Unit activity of the oxide in the threshold between halide ALD and back-etching

1. Premises and the bound

Reaction: MXₙ + (n/2) H₂O → MO(n/2) + n HX.

Temperature T is fixed, k is the Boltzmann constant, and chemical potentials μ are per formula unit. Gases are ideal: μ = μ° + kT ln p, with p the partial pressure divided by the standard pressure, 1 bar. For the oxide μ = μ° + kT ln a. The activity a refers to flat, unstressed bulk oxide, whose μ is taken as independent of gas pressure. K = exp(−Δg°/kT), with Δg° the standard reaction Gibbs energy.

In ALD, let all gas exchange occur during the pulses, at constant pressures, and let each cycle restore the surface termination. If m molecules of HX leave in the halide pulse at p_A and n − m in the water pulse at p_B, then p(HX)ⁿ below means p_A^m p_B^(n−m).

Products minus reactants:

Δg = kT ln(aQ/K),  Q = p(HX)ⁿ / [p(MXₙ) p(H₂O)^(n/2)].  (1)

By the second law, net deposition requires Δg < 0. For Δg > 0 the reverse reaction lowers the Gibbs energy, and HX can etch the oxide.

The assumption enters here: set a = 1 in (1). Deposition then requires

p(HX)ⁿ < K p(MXₙ) p(H₂O)^(n/2),  (2)

that is, p(HX) < p₀ = [K p(MXₙ) p(H₂O)^(n/2)]^(1/n).

A closed, flat, unstressed film with thickness-independent surface and interface energies grows at constant area, so it has a = 1. An island gains area as it grows.

2. Dropping the assumption

Model: the island is an incompressible spherical cap on a rigid, flat, inert substrate. Its radius of curvature is r, its contact angle θ (0 < θ < π), and its volume per formula unit v. The number N of formula units is treated as continuous. The energies per area are γ (oxide surface), γ_s (bare substrate) and γ_i (interface). All three are isotropic and independent of size and gas composition; the contact line carries no energy. The cap keeps its equilibrium shape, so Young's equation holds:

γ_s − γ_i = γc,  c = cos θ.

The cap has curved area 2πr²(1 − c), base area πr²(1 − c²) and volume

Nv = (4π/3) r³f,  f = (2 − 3c + c³)/4.

Excess Gibbs energy over bulk oxide plus bare substrate:

G_s = 2πr²(1 − c)γ + πr²(1 − c²)(γ_i − γ_s) = 4πr²γf.

Differentiate at fixed θ:

kT ln a = dG_s/dN = 8πrγf / (4πr²f/v) = 2γv/r.

The factor f cancels. Hence

a = exp(ℓ/r),  ℓ = 2γv/kT.  (3)

Insert (3) in (1). Island growth requires

p(HX)ⁿ < K exp(−ℓ/r) p(MXₙ) p(H₂O)^(n/2).  (4)

The HX threshold becomes

p_r = p₀ exp(−x),  x = ℓ/(nr).  (5)

First correction, linear in curvature:

p_r/p₀ ≈ 1 − 2γv/(nrkT).  (6)

It lowers the threshold. By Taylor's theorem, (6) lies below the ratio from (5) by less than x²/2. The ratio p_r/p₀ contains neither K nor the reactant pressures.

3. Size for ZrCl₄ and water

ZrCl₄ + 2 H₂O → ZrO₂ + 4 HCl, so n = 4. Take T = 600 K. Represent the ZrO₂ by a model oxide with assumed γ = 1 J/m², assumed v = 0.035 nm³ and assumed cos θ = 0.5. All numbers below belong to this model.

Then ℓ = 8.45 nm and x = (2.11 nm)/r. The last two columns give the lowering of the HCl threshold, 1 − p_r/p₀.

r (nm) | N | first order, (6) | full form, (5)
2 | 150 | 106 % | 65.2 %
5 | 2300 | 42.3 % | 34.5 %
10 | 1.9 × 10⁴ | 21.1 % | 19.0 %
50 | 2.3 × 10⁶ | 4.23 % | 4.14 %

The lowering exceeds one tenth for r < ℓ/[4 ln(10/9)] = 20.1 nm.

In the first row x > 1: the linear form would give a negative pressure, so (5) is needed. There p_r = 0.348 p₀. By (4), restoring the threshold to p₀ takes a ZrCl₄ pressure higher by the factor a = 68, or a water pressure higher by √a = 8.3.

4. Consequence: a selectivity window

For p_r < p(HX) < p₀ a closed film can grow while an island of radius r can be etched.

At fixed p(HX) < p₀, forming an island changes the Gibbs energy by

ΔG(r) = −NkT ln(K/Q) + 4πr²γf.

Use ln(K/Q) = n ln[p₀/p(HX)] and set dΔG/dr = 0. The maximum lies at

r* = ℓ / (n ln[p₀/p(HX)]),  ΔG* = (4π/3) γf r*².

Smaller islands lower their Gibbs energy by shrinking, larger ones by growing. The substrate affects the barrier ΔG* through f and leaves r* unchanged.

In the model, p(HCl) = 0.5 p₀ gives r* = 3.05 nm, N = 530 and ΔG* = 730 kT. Bound (2) is met at this pressure, yet every island with r < r* lies on the etching side of (4).

The selectivity window p_r < p(HCl) < p₀ is the region between the island threshold (5) and the closed-film bound (2), plotted against r for T = 600 K, γ = 1 J/m² and v = 0.035 nm³. It widens as r falls, and the line p(HCl) = 0.5 p₀ crosses (5) at r* = 3.05 nm: islands to the left can be etched, those to the right can grow. The first-order form (6) merges with (5) at large r but overstates the window at small r.

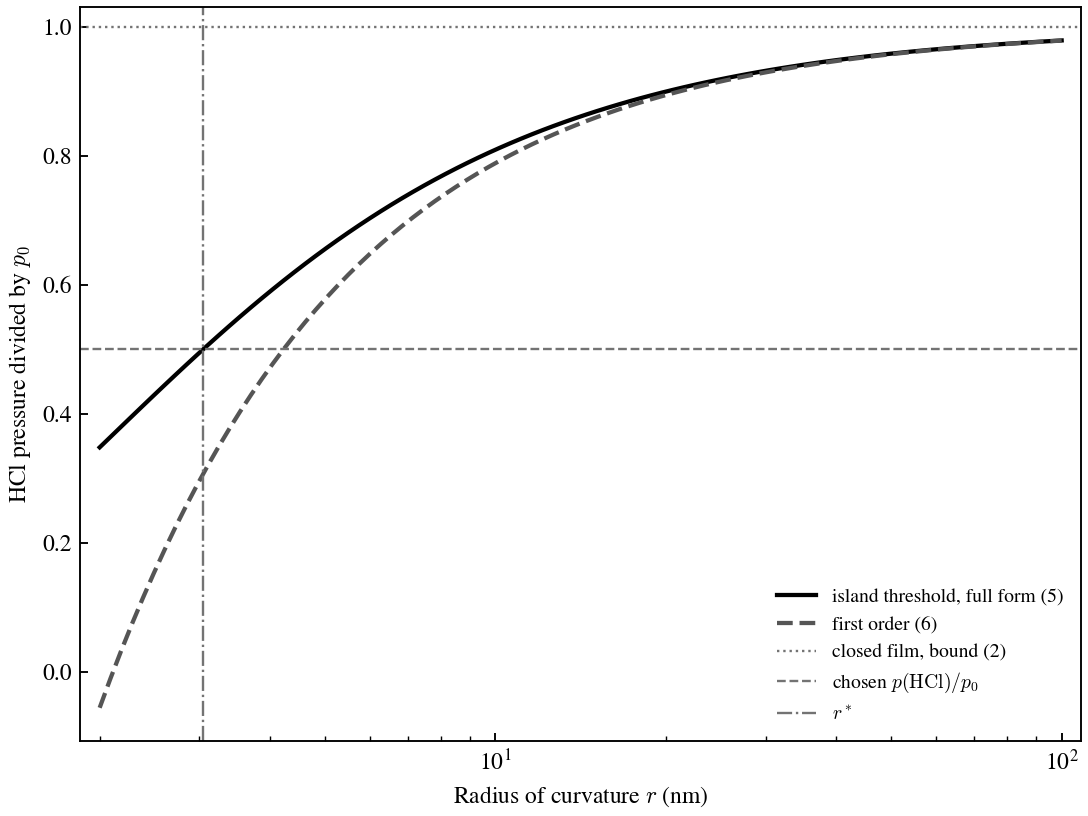

